DIRECT AND EXCHANGE INTEGRALS OF 1s2s AND 1s2p, AND THEIR INFERENCE FROM THE LEVELS OF Ca¹⁸⁺

1. Conventions and model

A nucleus of charge Z, point-like and infinitely heavy, holds two electrons. The orbitals 1s, 2s and 2p are hydrogenic and share one orbital charge ζ, which may differ from Z. Eh is the hartree and α the fine-structure constant. J is the direct and K the exchange integral of the repulsion between the electrons. A second parameter Δ raises the one-electron energy of 2p above that of 2s; it is zero for the nonrelativistic Coulomb Hamiltonian. The energy of ³P means the average over its fine-structure levels, each weighted by its number of states.

2. Results

Integrals:
J(1s2s) = (17/81) ζ Eh
K(1s2s) = (16/729) ζ Eh
J(1s2p) = (59/243) ζ Eh
K(1s2p) = (112/3⁸) ζ Eh

Term energies:
E = Eh [5ζ²/8 − 5Zζ/4 + cζ], plus Δ for the 1s2p terms.

Term | c | decimal value
1s2s ³S | 137/729 | 0.1879
1s2p ³P | 59/243 − 112/3⁸ | 0.2257
1s2s ¹S | 169/729 | 0.2318
1s2p ¹P | 59/243 + 112/3⁸ | 0.2599

For ζ = Z and Δ = 0 this is E = Eh(−5Z²/8 + cZ), with the order ³S < ³P < ¹S < ¹P.

Inversion. Let y be the four measured term energies on a common scale with an arbitrary zero, and form
Ds = y(¹S) − y(³S)
Dp = y(¹P) − y(³P)
M = [y(³P) + y(¹P) − y(³S) − y(¹S)]/2.
With the energy w = 32ζEh/3⁸, the least-squares estimates for equal weights are
w = (9Ds + 7Dp)/130
ζ = 3⁸w/(32Eh)
Δ = M − 27w/4.
The fitted distance of ³P above ¹S is
q = Δ − 5w/4 = M − 8w.

Errors. If the four readings have independent errors of mean zero and standard deviation s, then
σ(w) = s/√65
σ(ζ) = 3⁸s/(32√65 Eh)
σ(Δ) = s√(1 + (27/4)²/65)
σ(q) = s√(129/65).
The errors of ζ and Δ have the correlation coefficient −(27/4)/√(65 + (27/4)²) = −0.642.

3. Data and inference for Ca¹⁸⁺

The nuclear charge is Z = 20. The following readings are made up for the exercise and rounded to one decimal. Their zero is an arbitrary reference energy, and s = 0.2 eV is the standard error of each reading, rounding included.

Term | y in eV
1s2s ³S | 3.1
1s2s ¹S | 25.0
1s2p ³P | 27.2
1s2p ¹P | 44.3

Step 1. The combinations are Ds = 21.9 eV, Dp = 17.1 eV and M = 21.7 eV.

Step 2. They give w = 2.437 eV, and hence
ζ = 18.36 ± 0.19
Δ = 5.25 ± 0.26 eV.

Step 3. The model requires 7Ds = 9Dp. The misfit is measured by
χ² = (7Ds − 9Dp)²/(260s²) = 0.035,
whose expectation is 1 if the model and the stated errors hold. The misfit is below that expectation, so these readings give no ground for a further parameter.

Step 4. The orbital charge lies below the nuclear charge by Z − ζ = 1.64, which is 8.8 standard errors. Within the model, the readings therefore disagree with ζ = Z.

Step 5. The fitted distance of ³P above ¹S is q = 2.20 ± 0.28 eV, or 7.8 standard errors. The inferred order is ³S < ¹S < ³P < ¹P. The middle pair is reversed with respect to the order for Δ = 0.

Step 6. The integrals follow from the inferred ζ:
J(1s2s) = 105 eV
K(1s2s) = 11.0 eV
J(1s2p) = 121 eV
K(1s2p) = 8.53 eV.
Each is proportional to ζ and carries the relative standard error σ(ζ)/ζ = 1.0 percent.

4. Proof of the integrals

Put x = ζr with r in bohr. Then 1/r₁₂ = ζ/x₁₂, so each repulsion integral is ζEh times its value for ζ = 1. The normalised radial functions, multiplied by x, are
P(1s) = 2x e^(−x)
P(2s) = (x/√2)(1 − x/2) e^(−x/2)
P(2p) = x² e^(−x/2)/(2√6).

Direct integrals. The 1s density is spherical and produces the potential
V(x) = (1/x)∫₀ˣ 4t² e^(−2t) dt + ∫ₓ^∞ 4t e^(−2t) dt = 1/x − (1 + 1/x) e^(−2x).
The mean of 1/x is 1/4 in both 2s and 2p. With ∫₀^∞ xⁿ e^(−3x) dx = n!/3ⁿ⁺¹,

J(1s2s)/(ζEh) = 1/4 − (1/2)∫₀^∞ (x − 3x³/4 + x⁴/4) e^(−3x) dx
= 1/4 − 13/324 = 17/81,

J(1s2p)/(ζEh) = 1/4 − (1/24)∫₀^∞ (x⁴ + x³) e^(−3x) dx
= 1/4 − 7/972 = 59/243.

Exchange in 1s2s. The overlap density is f(x) = P(1s)P(2s) = √2 x²(1 − x/2) e^(−3x/2), and its integral from 0 to x is (√2/3)x³ e^(−3x/2), as differentiation confirms. This integral vanishes for x → ∞, so 1s and 2s are orthogonal. The regions t < x and t > x contribute equally:

K(1s2s)/(ζEh) = 2∫₀^∞ [f(x)/x] (√2/3)x³ e^(−3x/2) dx
= (4/3)∫₀^∞ (x⁴ − x⁵/2) e^(−3x) dx
= (4/3)(72 − 60)/729 = 16/729.

Exchange in 1s2p. The product of an s and a p orbital selects the dipole term of the multipole expansion of 1/x₁₂. Its angular factor is (4π/3)·(1/4π) = 1/3, so K = G¹/3, where G¹ is the radial integral with kernel x</x>², the smaller radius over the square of the larger. With P(1s)P(2p) = x³ e^(−3x/2)/√6,

G¹/(ζEh) = (1/3)∫₀^∞ t⁴ e^(−3t/2) [∫ₜ^∞ x e^(−3x/2) dx] dt
= (1/3)∫₀^∞ (2t⁵/3 + 4t⁴/9) e^(−3t) dt
= (1/3)(80 + 32)/729 = 112/3⁷.

Division by 3 gives K(1s2p) = (112/3⁸)ζEh.

5. Proof of the term energies

The spatial functions are [a(1)b(2) ± b(1)a(2)]/√2, with the plus sign for singlets and the minus sign for triplets. Since a and b are orthonormal, the repulsion contributes J + K to the singlet and J − K to the triplet. This gives the four values of c.

In an orbital of principal quantum number n, the mean kinetic energy is ζ²Eh/(2n²) and the mean nuclear attraction is −ZζEh/n². The sum over n = 1 and n = 2 is Eh(5ζ²/8 − 5Zζ/4). It is common to all four terms and drops out of their distances.

In units of w, the singlet–triplet distances, which are twice K, are 9 for 1s2s and 7 for 1s2p. The difference J(1s2p) − J(1s2s) is 27/4. Hence the model predicts
y(³S) = A − 9w/2
y(¹S) = A + 9w/2
y(³P) = B − 7w/2
y(¹P) = B + 7w/2
with B = A + Δ + 27w/4, where A is the mean of the two 1s2s terms on the chosen scale. The distance of ³P above ¹S is B − A − 8w = Δ − 5w/4.

6. Proof of the estimates and their errors

Let ms and mp be the means of the two readings in 1s2s and in 1s2p. The sum of squared residuals is
2(ms − A)² + 2(mp − B)² + (Ds − 9w)²/2 + (Dp − 7w)²/2.
The quantities A, B and w can be varied independently, because Δ is free. The minimum lies at A = ms, B = mp and 9(Ds − 9w) + 7(Dp − 7w) = 0. The last condition gives w = (9Ds + 7Dp)/130, and B − A = M gives Δ = M − 27w/4. At the minimum the sum equals (7Ds − 9Dp)²/260.

Ds and Dp each have variance 2s² and are independent. Therefore
var(w) = (81 + 49)·2s²/130² = s²/65.
By the same rule 7Ds − 9Dp has variance 260s², which makes the expectation of χ² equal to 1.

M has variance s². It is uncorrelated with Ds and Dp, since the sum and the difference of two independent readings of equal variance are uncorrelated. Hence
var(Δ) = s² + (27/4)² s²/65
var(q) = s² + 64s²/65 = (129/65)s²
cov(w, Δ) = −(27/4)s²/65.
Division of the covariance by σ(w)σ(Δ) gives the correlation coefficient −(27/4)/√(65 + (27/4)²). An upward error in ζ thus tends to go with a downward error in Δ.

Rounding alone can be bounded without statistics. Let each reading be displaced by at most δ = 0.05 eV. Then Ds and Dp change by at most twice δ each, so w changes by at most 16δ/65 and ζ by at most 0.093. In Δ the coefficients of the 1s2s readings are −1/2 ± 243/520 and those of the 1s2p readings are 1/2 ± 189/520. Their absolute values add up to two, so Δ changes by at most twice δ, which is 0.10 eV.

A shift of the common zero cancels in Ds, Dp and M. A common scale factor 1 + η multiplies w, ζ, Δ and q by 1 + η and leaves the inferred order unchanged for η > −1.

7. Level order at large Z

A value of Δ follows from the one-electron relativistic energy of order α²,
−[α²Z⁴Eh/(2n³)] [1/(j + 1/2) − 3/(4n)].
For n = 2 it is −5α²Z⁴Eh/128 at j = 1/2 and −α²Z⁴Eh/128 at j = 3/2. The 2p average with weights 2j + 1 is −7α²Z⁴Eh/384. Subtracting the 2s value gives
Δ₀ = α²Z⁴Eh/48.

The average removes the spin–orbit part. To first order that part also vanishes in ¹P, where the total spin is zero, and in the weighted average over ³P. Both 1s2p terms are therefore raised by Δ₀ relative to the 1s2s terms. Relativistic terms in the interaction between the electrons, and the mixing of ¹P with ³P, are left out of this model.

For ζ = Z the term ³P lies above ¹S when Δ₀ > 40ZEh/3⁸, that is, when
Z³ > 640/(3⁷α²), or Z > 17.6.
The repulsion favours ³P by an energy linear in Z, while Δ₀ grows as Z⁴ and prevails above this charge. Calcium, with Z = 20, lies above it.

The curve of Δ₀ starts below the straight line of the repulsion energy 40ZEh/3⁸ and crosses it at Z = 17.6. Both energies are plotted against the nuclear charge for ζ = Z. To the left of the crossing ³P lies below ¹S, to the right above it.

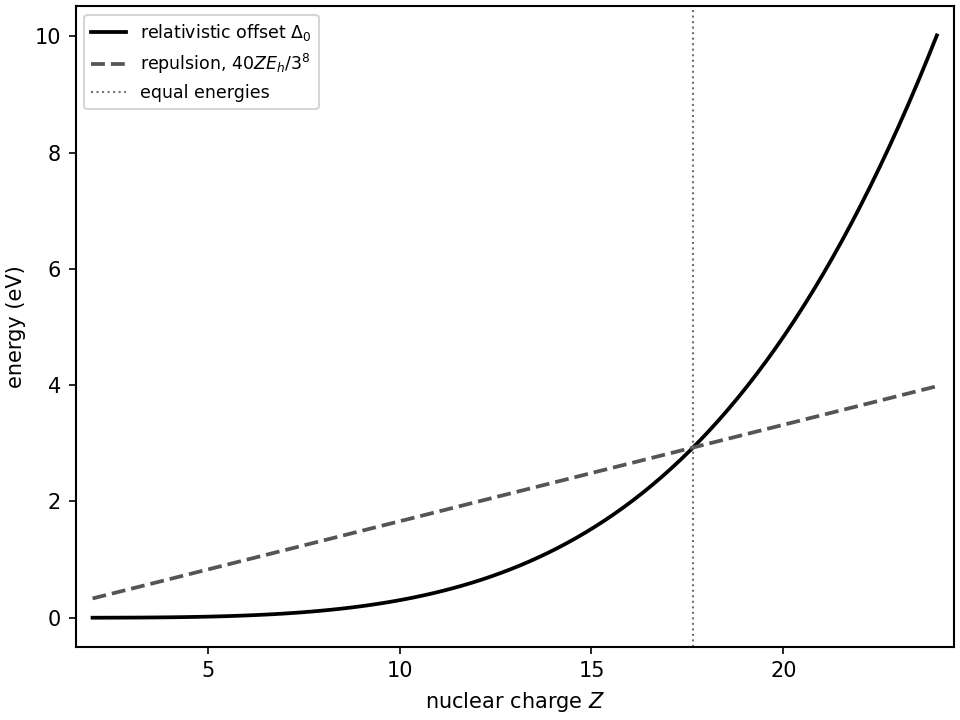

For calcium Δ₀ = 4.83 eV. The value of Δ inferred from the readings differs from it by 1.6 standard errors. The bare one-electron offset and the fitted one both place ³P above ¹S.